\paragraph{The claim.} Boron from a $p^+$ gate doped with BF$_2$ crosses an oxide of thickness $d$ and collects as acceptors at the surface of $n$-type silicon. After an anneal of duration $t$ the threshold voltage has moved by
\begin{equation}
\Delta V_T=\frac{qDC_0}{\varepsilon_{ox}}\left(t-\frac{d^2}{6D}\right)+r(t),
\label{claim}
\end{equation}
where $r(t)$ decays exponentially. The part that grows with time contains no $d$. The comments below state the premises, derive each factor and sign, and bound $r(t)$.

\paragraph{Premises and signs.} The coordinate $x$ runs from the gate side of the oxide, $x=0$, to the silicon side, $x=d$. The elementary charge is $q>0$, and a positive $\Delta V_T$ is a move toward more positive gate voltage.
\begin{enumerate}
\item During the anneal, boron in the oxide is neutral and obeys Fick's laws in one dimension. Its diffusivity $D$ is one constant, the same at every position, time, concentration and oxide thickness. Any effect of fluorine from the BF$_2$ is contained in that constant.
\item The oxide is free of boron at $t=0$. For $t>0$ the gate holds the concentration at $C(0,t)=C_0$.
\item The silicon is a perfect sink: it takes up each arriving atom, returns none, and keeps $C(d,t)=0$.
\item After cooling, each atom that has left the oxide is one ionized acceptor of charge $-q$, in a sheet at the silicon surface. Boron still inside the oxide stays neutral.
\item Threshold is the gate voltage at which the surface potential reaches a prescribed value $\psi_s$, with the charge of mobile holes omitted. The gate is an equipotential, and the penetration changes neither its work function nor $\psi_s$ nor the donor doping.
\end{enumerate}

\paragraph{Which concentration $C_0$ is.} $C_0$ is the boron concentration just inside the oxide, not the one in the gate. If the gate side of that interface holds $C_g$ and the segregation ratio, oxide over gate, is $k$, then $C_0=kC_g$. Premise 2 therefore requires that the product $kC_g$ stay constant during the anneal. A comparison of different oxides also requires the same $C_0$ in each.

\paragraph{From charge to voltage.} Let the oxide have permittivity $\varepsilon_{ox}$, potential $\phi(x)$, field $E=-\phi'$ and, for the moment, an arbitrary charge density $\rho(x)$. Poisson's equation is $\varepsilon_{ox}\phi''=-\rho$. Multiplying $\phi''$ by $x$ and integrating by parts gives
\begin{equation}
\int_0^d x\,\phi''\,dx=d\,\phi'(d)-\phi(d)+\phi(0).
\end{equation}
The potential drop from gate to silicon is therefore
\begin{equation}
\phi(0)-\phi(d)=d\,E(d)-\frac{1}{\varepsilon_{ox}}\int_0^d x\,\rho(x)\,dx .
\label{drop}
\end{equation}
Here $E(d)$ is the field on the oxide side of the silicon interface. Deep in the silicon the field vanishes, so Gauss's law equates $-\varepsilon_{ox}E(d)$ to the total silicon charge per area. That charge is $Q_s-qQ$, where $Q_s$ is the charge of the depleted donors and $Q$ is the number of penetrated boron atoms per area. Hence
\begin{equation}
\varepsilon_{ox}E(d)=qQ-Q_s .
\end{equation}
With $\phi_{ms}$ the work-function difference expressed as a voltage, the gate voltage at threshold is
\begin{equation}
V_T=\phi_{ms}+\psi_s+\frac{d}{\varepsilon_{ox}}\left(qQ-Q_s\right)-\frac{1}{\varepsilon_{ox}}\int_0^d x\,\rho\,dx .
\label{vt}
\end{equation}
A sheet exactly at the surface adds no potential drop inside the silicon, so $Q_s$ at the prescribed $\psi_s$ is unchanged. By premise 4 the boron in the oxide adds nothing to $\rho$. Any other fixed oxide charge is taken to be the same before and after the anneal, and it cancels in the difference:
\begin{equation}
\Delta V_T=\frac{qQd}{\varepsilon_{ox}} .
\label{sheet}
\end{equation}
The sign is positive because negative acceptor charge must be balanced by additional positive charge on the gate.

\paragraph{How close is ``close to the interface''.} Put the sheet at depth $a$ below the silicon surface instead. Let the silicon have permittivity $\varepsilon_s$ and a uniform density $N$ of ionized donors, depleted to a depth $W$, with $W=W_0$ before penetration. Two integrations of Poisson's equation from the neutral bulk to the surface give
\begin{equation}
\psi_s=-\frac{1}{\varepsilon_s}\left(\frac{qNW^2}{2}-qQa\right).
\end{equation}
Since $\psi_s$ is the same with and without boron,
\begin{equation}
W^2=W_0^2+\frac{2Qa}{N},\qquad
W-W_0=\frac{2Qa}{N(W+W_0)}\le\frac{Qa}{NW_0}.
\end{equation}
The added donor charge $qN(W-W_0)$ offsets part of the acceptor charge, and equation (\ref{vt}) becomes a pair of bounds:
\begin{equation}
\frac{qQd}{\varepsilon_{ox}}\left(1-\frac{a}{W_0}\right)\le\Delta V_T\le\frac{qQd}{\varepsilon_{ox}} .
\end{equation}
``Close'' thus means $a\ll W_0$. The bounds assume $Q<N(W_0-a)$, which keeps the potential minimum, where holes gather first, at the surface. The remaining comments use $a=0$.

\paragraph{The leaked amount without solving for the profile.} The number of atoms per area that have entered the silicon is
\begin{equation}
Q(t)=\int_0^t J(d,t')\,dt',\qquad J=-D\,\frac{\partial C}{\partial x}.
\end{equation}
Equation (\ref{sheet}) needs the product $Qd$, and one weighted integral supplies exactly this product. Multiply $\partial C/\partial t=D\,\partial^2C/\partial x^2$ by $x$ and integrate over the oxide:
\begin{equation}
\frac{d}{dt}\int_0^d xC\,dx
=D\left[x\frac{\partial C}{\partial x}-C\right]_0^d
=-d\,J(d,t)+DC_0 .
\end{equation}
The last step uses $C(d,t)=0$ and $C(0,t)=C_0$. Integrate over time from a small positive instant and let that instant go to zero. There $C$ tends to zero at each $x>0$ while remaining between $0$ and $C_0$, so the weighted integral tends to zero as well. The result is
\begin{equation}
Q(t)\,d=DC_0t-\int_0^d x\,C(x,t)\,dx .
\label{moment}
\end{equation}
This holds at every $t>0$, before and after the steady state is reached. The first term contains no thickness. All dependence on $d$ sits in the second term, the first moment of the boron still inside the oxide.

\paragraph{Where the one sixth comes from.} In the steady state the flux is the same at every $x$, so the profile is the straight line $C_\infty=C_0(1-x/d)$. Its first moment is
\begin{equation}
\int_0^d x\,C_0\left(1-\frac{x}{d}\right)dx
=C_0\left(\frac{d^2}{2}-\frac{d^2}{3}\right)=\frac{C_0d^2}{6}.
\end{equation}
Inserted in equation (\ref{moment}), this gives the long-time line
\begin{equation}
Q(t)\to\frac{DC_0}{d}\left(t-\frac{d^2}{6D}\right).
\label{line}
\end{equation}
The intercept $t_L=d^2/(6D)$ on the time axis is the time lag. It is not a moment at which leakage starts; it is where the extrapolated straight line crosses zero.

\paragraph{A check by counting atoms.} The weight $1-x/d$ in place of $x$ gives the number of atoms that have entered the oxide from the gate:
\begin{equation}
Q_{in}(t)=\frac{DC_0t}{d}+\int_0^d\left(1-\frac{x}{d}\right)C\,dx
\to\frac{DC_0t}{d}+\frac{C_0d}{3}.
\end{equation}
The linear profile stores $C_0d/2$ atoms per area. What has entered minus what is stored must have left, and $C_0d/3-C_0d/2=-C_0d/6$ reproduces equation (\ref{line}). The lag thus combines two effects: the oxide has to be filled, and the inflow exceeds its steady value while it fills.

\paragraph{How fast the line is approached.} Write $C=C_\infty-u$. The function $u$ obeys the diffusion equation, vanishes at both faces and starts as $u(x,0)=C_0(1-x/d)$. Its sine coefficients are
\begin{equation}
\frac{2}{d}\int_0^d C_0\left(1-\frac{x}{d}\right)\sin\frac{n\pi x}{d}\,dx=\frac{2C_0}{n\pi},
\end{equation}
and each sine decays at its own rate:
\begin{equation}
u(x,t)=\sum_{n=1}^{\infty}\frac{2C_0}{n\pi}\sin\frac{n\pi x}{d}\;e^{-n^2\pi^2Dt/d^2}.
\end{equation}
The first moment of each sine is
\begin{equation}
\int_0^d x\sin\frac{n\pi x}{d}\,dx=\frac{(-1)^{n+1}d^2}{n\pi}.
\end{equation}
For $t>0$ the series may be integrated term by term, because the exponentials make it converge uniformly in $x$. With equation (\ref{moment}),
\begin{equation}
Q(t)\,d=C_0\left[Dt-\frac{d^2}{6}+\frac{2d^2}{\pi^2}\sum_{n=1}^{\infty}\frac{(-1)^{n+1}}{n^2}\,e^{-n^2\pi^2Dt/d^2}\right].
\label{full}
\end{equation}
As $t\to0$ the sum tends to $\pi^2/12$, the last term cancels $-d^2/6$, and $Q$ starts from zero as it must.

\paragraph{The threshold shift.} Insert equation (\ref{full}) in equation (\ref{sheet}). The result is equation (\ref{claim}) with
\begin{equation}
r(t)=\frac{2qC_0d^2}{\pi^2\varepsilon_{ox}}\sum_{n=1}^{\infty}\frac{(-1)^{n+1}}{n^2}\,e^{-n^2\pi^2Dt/d^2}.
\end{equation}
The terms alternate in sign and fall in magnitude, so the sum lies between zero and its first term:
\begin{equation}
0<r(t)<\frac{2qC_0d^2}{\pi^2\varepsilon_{ox}}\,e^{-\pi^2Dt/d^2}.
\label{bound}
\end{equation}
The cancellation has a plain reading. The steady flux is proportional to $1/d$, because a thicker oxide has a smaller concentration gradient. The voltage per unit of sheet charge is proportional to $d$, because a thicker oxide has a smaller capacitance. The product of the two keeps neither factor.

\paragraph{What ``independent of thickness'' means.} Take two oxides with $d_1<d_2$ and equal $D$, $C_0$, $\varepsilon_{ox}$ and $t$. Once both exponential remainders have decayed, their shifts differ by
\begin{equation}
\Delta V_T(d_1)-\Delta V_T(d_2)=\frac{qC_0}{6\varepsilon_{ox}}\left(d_2^2-d_1^2\right).
\label{diff}
\end{equation}
This difference does not vanish at long times; it stays constant while both shifts grow linearly with $t$ at the same rate. The independence is therefore relative: the ratio of the two shifts tends to one. The ratio of the two penetrated doses, in contrast, tends to $d_2/d_1$. Equal threshold shifts do not imply equal boron doses.

The same formula tells how long the anneal must be. The lag takes away a fraction $t_L/t$ of the limiting shift $qDC_0t/\varepsilon_{ox}$. To keep this fraction below a chosen $\eta$ requires
\begin{equation}
t>\frac{d^2}{6D\eta}.
\end{equation}
The required time grows as the square of the thickness, so at a fixed anneal the thinner oxide is closer to the limit.

\paragraph{If the boron left in the oxide is charged too.} Change premise 4 in one respect: after cooling, each boron atom in the oxide also carries $-q$, while diffusion during the anneal remains that of neutral atoms. Then $\rho$ gains the term $-qC$, and equation (\ref{vt}) gives
\begin{equation}
\Delta V_T=\frac{q}{\varepsilon_{ox}}\left(Qd+\int_0^d xC\,dx\right)=\frac{qDC_0t}{\varepsilon_{ox}} ,
\end{equation}
where the second equality is equation (\ref{moment}). The lag has disappeared, and the shift is independent of $d$ at every $t>0$. The reason is that a charge in the oxide acts on the threshold with the weight $x$, the same weight that isolates the leaked amount in the diffusion problem. The time lag in equation (\ref{claim}) thus measures the boron that is on its way but not yet electrically active.

\paragraph{Numerical illustration.} A BF$_2$-doped gate lies on 3 nm of oxide and is annealed at 950 $^\circ$C for 1800 s. The model assumes, at this temperature, $D=$ 10⁻¹⁶ cm$^2$/s and $C_0=$ 10¹⁸ cm$^{-3}$, and it assumes a relative oxide permittivity of 4. The numbers that follow belong to this model.

The time lag is $t_L=$ 150 s, a fraction 0.0833 of the anneal. Equation (\ref{line}) gives a penetrated dose of 5.50 × 10¹¹ cm$^{-2}$, and equation (\ref{claim}) without $r$ gives
\begin{equation}
\Delta V_T=\frac{qDC_0}{\varepsilon_{ox}}\,(t-t_L),
\end{equation}
which is 74.6 mV. The upper bound on the omitted $r$ in equation (\ref{bound}) has the rounded value 2.2 × 10⁻⁸ mV.

For an oxide of 2 nm under the same conditions, the lag is 66.7 s, the dose 8.67 × 10¹¹ cm$^{-2}$ and the shift 78.4 mV; the bound on $r$ is smaller still. Between the thicker and the thinner oxide the dose rises by a factor of 1.58, the threshold shift by a factor of 1.05. The difference of the shifts, 3.77 mV, is the constant offset of equation (\ref{diff}). Without any lag both oxides would show 81.4 mV.

The full threshold shift of equation (\ref{claim}) is compared with its long-time line, the same equation without $r$, for oxides of 2 nm and 3 nm as the anneal duration varies, with $D=$ 10⁻¹⁶ cm$^2$/s, $C_0=$ 10¹⁸ cm$^{-3}$ and a relative permittivity of 4 held fixed. Each full curve starts from zero and bends into its line, which crosses zero at the time lag, 66.7 s for the thinner oxide and 150 s for the thicker. The two lines are parallel, so the thinner oxide keeps a constant lead while both shifts grow.

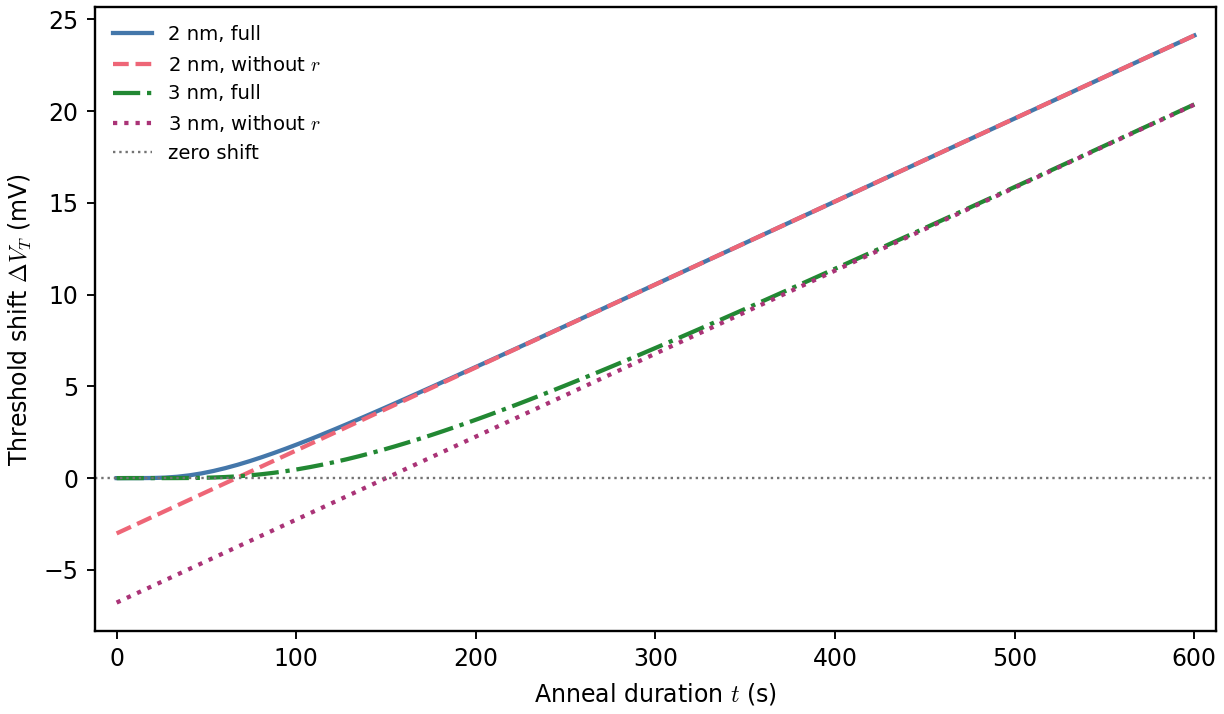

